Dear Ines,

Your InGaAs photodiode sits in the dark at zero bias, and its mean current is zero. Suppose you change one condition: the bias, the temperature, the junction area or the light. Does the current noise rise or fall, and by how much?

I answer for a model photodiode with an ideal junction at 300 K. Its saturation current I₀ is assumed to be 10 nA. The model has no series resistance, no shunt leakage, no breakdown and no 1/f noise. The numbers below therefore belong to this model and are not measured properties of InGaAs.

CONVENTIONS

The current I is positive in the forward direction, from the p side to the n side inside the diode. V is the voltage of the p side relative to the n side, q is the positive elementary charge, k is Boltzmann's constant, and v = qV/kT. The noise density S is one-sided: a flat S gives a mean square current S·B in a bandwidth B of positive frequencies. Unless I say otherwise, the terminals are held at a fixed voltage, so S describes the current fluctuation into a short circuit for the signal. "Low frequency" means that f is far below the inverse duration of the current pulse from one carrier crossing, and that hf is far below kT.

TWO FLOWS BEHIND ONE CURRENT

The ideal diode law is

I = I₀ (eᵛ − 1).

I read it as the difference of two flows. Carriers that climb the junction barrier give the forward flow I_F = I₀ eᵛ, because the bias changes the barrier by qV. Minority carriers that reach the junction and are swept down the barrier give the reverse flow I_R = I₀, which does not depend on bias. At V = 0 the two flows are equal, and their difference vanishes.

The premise about the noise is that all crossings are independent events, each of which moves one charge q through the external circuit. In a time t there are then n_F forward and n_R reverse crossings, both with Poisson statistics. The transferred charge is Q = q(n_F − n_R). A Poisson number has a variance equal to its mean, and the variances of independent numbers add even when the numbers are subtracted. Hence

Var Q = q² (⟨n_F⟩ + ⟨n_R⟩) = q t (I_F + I_R).

To turn this into a noise density, let C(τ) be the autocorrelation of the current fluctuation. With the one-sided convention, the low-frequency density is S = 2 ∫ C(τ) dτ over all τ. The charge variance is

Var Q = 2 ∫₀ᵗ (t − τ) C(τ) dτ,

and for t much longer than the correlation time this tends to t times the integral of C over all τ. Therefore S = 2 Var Q / t, and

S = 2q (I_F + I_R) = 2q I₀ (eᵛ + 1) = 2q (I + 2I₀).

The mean current contains the difference of the flows, while the noise contains their sum. Every prediction below follows from asking what a change does to each flow.

THE STARTING POINT

At zero bias both flows equal I₀, so S₀ = 4q I₀. The slope conductance of the diode is

g = dI/dV = (q/kT) I₀ eᵛ,

which at V = 0 becomes g₀ = q I₀/kT. It follows that S₀ = 4kT g₀. This is Nyquist's result for a conductance in thermal equilibrium, so the shot noise of the two balanced flows is the thermal noise of the diode. The two are one noise, and adding them would count it twice.

For the model diode, 1/g₀ is 2.59 MΩ and S₀ is 6.41 × 10⁻²⁷ A²/Hz. In a bandwidth of 1 Hz the rms noise current is 80.1 fA.

A compact model whose noise source is written as 2q|I| would give zero here, since I = 0. It loses both flows because it sees their difference.

For changes of bias at fixed temperature it is convenient to use the ratio

S/S₀ = (eᵛ + 1)/2 = 1 + I/(2I₀).

CHANGE 1: A SMALL REVERSE BIAS

Reasoning. A reverse bias raises the barrier. The forward flow falls and the reverse flow stays as it was, so the sum falls. The noise decreases, although the magnitude of the mean current has grown from zero. A source 2q|I| would predict the opposite sign.

Calculation. Take V = −10 mV, for which v = −0.387. The mean current becomes −3.21 nA. The ratio S/S₀ is 0.840, so the noise density falls by 16.0 percent.

CHANGE 2: THE SAME BIAS, FORWARD

Reasoning. Now the barrier is lowered and the forward flow rises, while the reverse flow again stays put. The noise increases. The rise should exceed the previous fall, because the forward flow depends exponentially on V, and an exponential gains more in a step up than it loses in an equal step down.

Calculation. For V = +10 mV the ratio is 1.24, a rise of 23.6 percent. The first-order estimate S/S₀ ≈ 1 + v/2 gives 19.3 percent for both directions, and lies between the fall and the rise. The sum of the two relative changes is

(eᵛ + 1)/2 + (e⁻ᵛ + 1)/2 − 2 = cosh v − 1,

which is positive for every v other than zero. This is the asymmetry that the reasoning predicted.

You might instead measure the slope conductance at the new bias and put it into 4kTg. That expression follows the forward flow alone and changes by the fraction eᵛ − 1. The noise changes by (eᵛ − 1)/2. The thermal formula thus has the right sign, but twice the size: it would announce a rise of 47.2 percent. The relation that holds at any bias is

S = 4kT g − 2q I,

and the second term is the correction for leaving equilibrium.

How much forward bias doubles the noise? We need eᵛ + 1 = 4, so v = ln 3 and V = 28.4 mV. The forward flow is then 3I₀ and the mean current is 2I₀.

CHANGE 3: A LARGE REVERSE BIAS

Reasoning. Once the reverse bias has raised the barrier by many kT, the factor eᵛ makes the forward flow negligible beside I₀. The reverse flow remains, since nothing in its supply depends on the bias. One of two equal contributions has been removed, so the noise density should fall to half and then stay there. More reverse bias cannot make this model diode quieter.

Calculation. At V = −1 V the forward flow is the fraction 1.6 × 10⁻¹⁷ of I₀. The noise density is S = 2q I₀ to within that fraction, and S/S₀ is 0.500. The rms current in 1 Hz falls from 80.1 fA to 56.6 fA, a factor 1/√2. In this limit the source 2q|I| agrees with the full result, because a single flow is left and its magnitude equals |I|.

The curve for 2q|I| dips to zero at V = 0, where the full noise density S passes smoothly through S₀, and the two approach each other only at large reverse bias. The figure shows both against the bias, together with the thermal form 4kTg, all divided by S₀, for the dark diode at a fixed temperature of 300 K. The thermal form meets the full result only at V = 0; it lies too low in reverse bias and too high in forward bias.

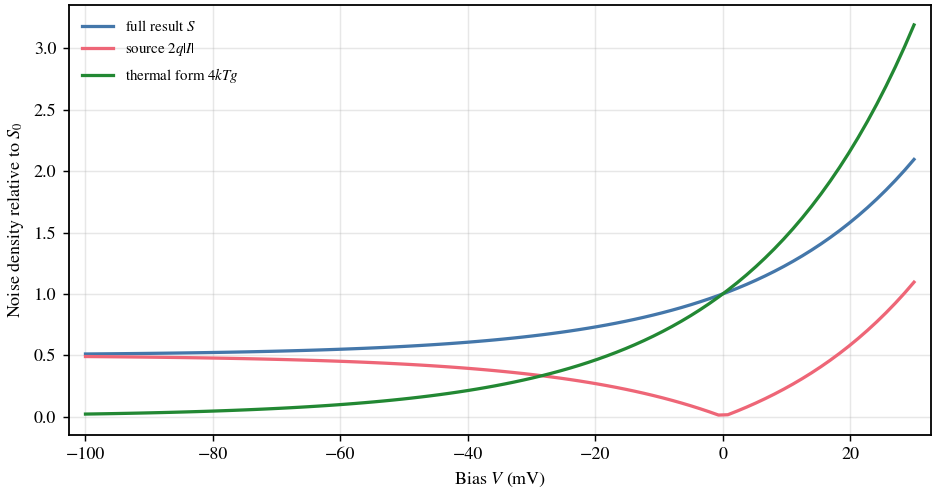

CHANGE 4: A COOLER DIODE AT ZERO BIAS

Reasoning. Return to V = 0 and lower the temperature. The form S₀ = 4kT g₀ tempts one to expect a small drop in proportion to T. That would require g₀ to stay fixed, and it does not. The form S₀ = 4q I₀ shows the dependence more directly: temperature enters through the saturation current alone. If the supply of minority carriers is thermally activated, both flows shrink together and stay balanced. The mean current remains zero while the noise falls, and it falls much faster than T if the activation energy is many times kT.

Calculation. Let the saturation current follow

I₀(T) = I₀(T₀) exp[(E/k)(1/T₀ − 1/T)],

with an assumed activation energy E = 0.7 eV and the starting temperature T₀ = 300 K. Cooling to 280 K multiplies I₀, and with it S₀, by 0.145. The factor T/T₀ alone would have been 0.933. The rms current in 1 Hz drops to 30.4 fA.

The thermal form gives the same answer when it is used in full. The conductance g₀ = q I₀/kT changes by the factor for I₀ times T₀/T, and the prefactor 4kT changes by T/T₀. The two temperature ratios cancel.

For small steps the relative slope is

(1/S₀) dS₀/dT = E/(kT²),

which is 9.03 percent per kelvin at T₀. Extended in a straight line over the whole 20 K, this slope would remove more than all of the noise, so the exponential has to be kept for a step of this size.

CHANGE 5: TWICE THE AREA

Reasoning. Let I₀ be proportional to the junction area, which is a premise about a uniform junction without edge current. A diode of twice the area is then equivalent to two identical diodes in parallel. Their fluctuations are independent, so their noise densities add. The mean current at zero bias is still zero, and the current noise rises.

The sign depends on what you measure, however. If the terminals are left open for the signal, the noise current flows back through the diode's own conductance and produces a voltage. Doubling the area doubles the noise density of the current but also doubles the conductance, which enters squared. The voltage noise should fall.

Calculation. The current noise density goes from 4q I₀ to 8q I₀, so S/S₀ = 2 and the rms current grows by √2, to 113 fA in 1 Hz. For the voltage, let the fluctuation be small compared with kT/q, so that the diode responds linearly, and let f be far below the corner frequency set by g₀ and the junction capacitance. Then

S_V = S₀/g₀² = 4kT/g₀ = 4(kT)²/(q² · I₀/q) = 4(kT)²/(q I₀).

This is halved. The rms voltage in 1 Hz falls from 207 nV to 146 nV.

CHANGE 6: LIGHT ON, BIAS STILL ZERO

Reasoning. Let steady light create carriers as independent Poisson events, each of which sends one charge q through the circuit in the reverse direction. This adds a third flow, the photocurrent I_ph. At fixed V = 0 the two dark flows are untouched. The mean current becomes −I_ph, and the noise rises.

Compare this with change 3. There the mean current was also driven negative, yet the noise fell. An ammeter cannot tell the two cases apart when I_ph = I₀, but the noise can: bias made the current negative by removing a flow, and light does it by adding one.

Calculation. With three independent flows,

S = 2q (I_F + I₀ + I_ph),

which at V = 0 gives S = 4q I₀ + 2q I_ph, or S/S₀ = 1 + I_ph/(2I₀). For a photocurrent of 10 nA, equal to the assumed I₀, the ratio is 1.50. The ratio at −1 V in the dark was 0.500. The same reading on the ammeter thus goes with noise densities that differ by a factor of 3.

The dark formula must not be used here with I = −I_ph. It would give 2q(2I₀ − I_ph), which falls as the light grows and turns negative for I_ph > 2I₀. A noise density cannot be negative. The error comes from the step I_F = I + I₀, which holds in the dark. Under light it reads I_F = I + I₀ + I_ph, and the noise density in terms of the terminal current becomes

S = 2q (I + 2I₀ + 2I_ph).

CHANGE 7: THE SAME LIGHT, TERMINALS OPEN

Reasoning. If no mean current can leave, the diode charges itself to a forward voltage until the forward flow balances both reverse flows. Light has then raised the flow in each direction, and the noise of the internal current source exceeds even its value in change 6. The forward voltage also raises the conductance. As with the larger area, the conductance enters the voltage noise squared, so the voltage noise should fall below its dark value.

Calculation. The condition I = 0 requires I₀ eᵛ = I₀ + I_ph, so

V = (kT/q) ln(1 + I_ph/I₀),

which is 17.9 mV. The source density is S = 4q(I₀ + I_ph), so S/S₀ = 1 + I_ph/I₀ = 2. The conductance is g = q(I₀ + I_ph)/kT, larger than g₀ by the same factor. Under the linear, low-frequency conditions of change 5, the voltage noise density S/g² is therefore divided by 1 + I_ph/I₀. The rms voltage in 1 Hz falls from 207 nV in the dark to 146 nV.

Here S equals 4kTg once more, although the illuminated diode is not in equilibrium. The relation from change 2 explains the form: with light the opposing flows are again equal, and twice their sum times q is 4q I_F, which is 4kTg.

THE PREDICTIONS SIDE BY SIDE

Each line gives the change, then S/S₀ for the current noise source. Every change starts from the dark diode at zero bias and 300 K.

• Reverse bias of 10 mV: 0.840
• Forward bias of 10 mV: 1.24
• Reverse bias of 1 V: 0.500
• Cooling to 280 K: 0.145
• Twice the area: 2
• Light with I_ph = 10 nA, V = 0: 1.50
• The same light, terminals open: 2

The sign follows in each case from the sum of the flows. Reverse bias removes forward flow, cooling shrinks both dark flows, and these changes lower the noise. Forward bias, area and light add flow, and they raise it. The mean current gives no such guide: it is negative in the third line and in the sixth, where the noise moves in opposite directions, and it is zero in the fourth and fifth, where the noise moves as well.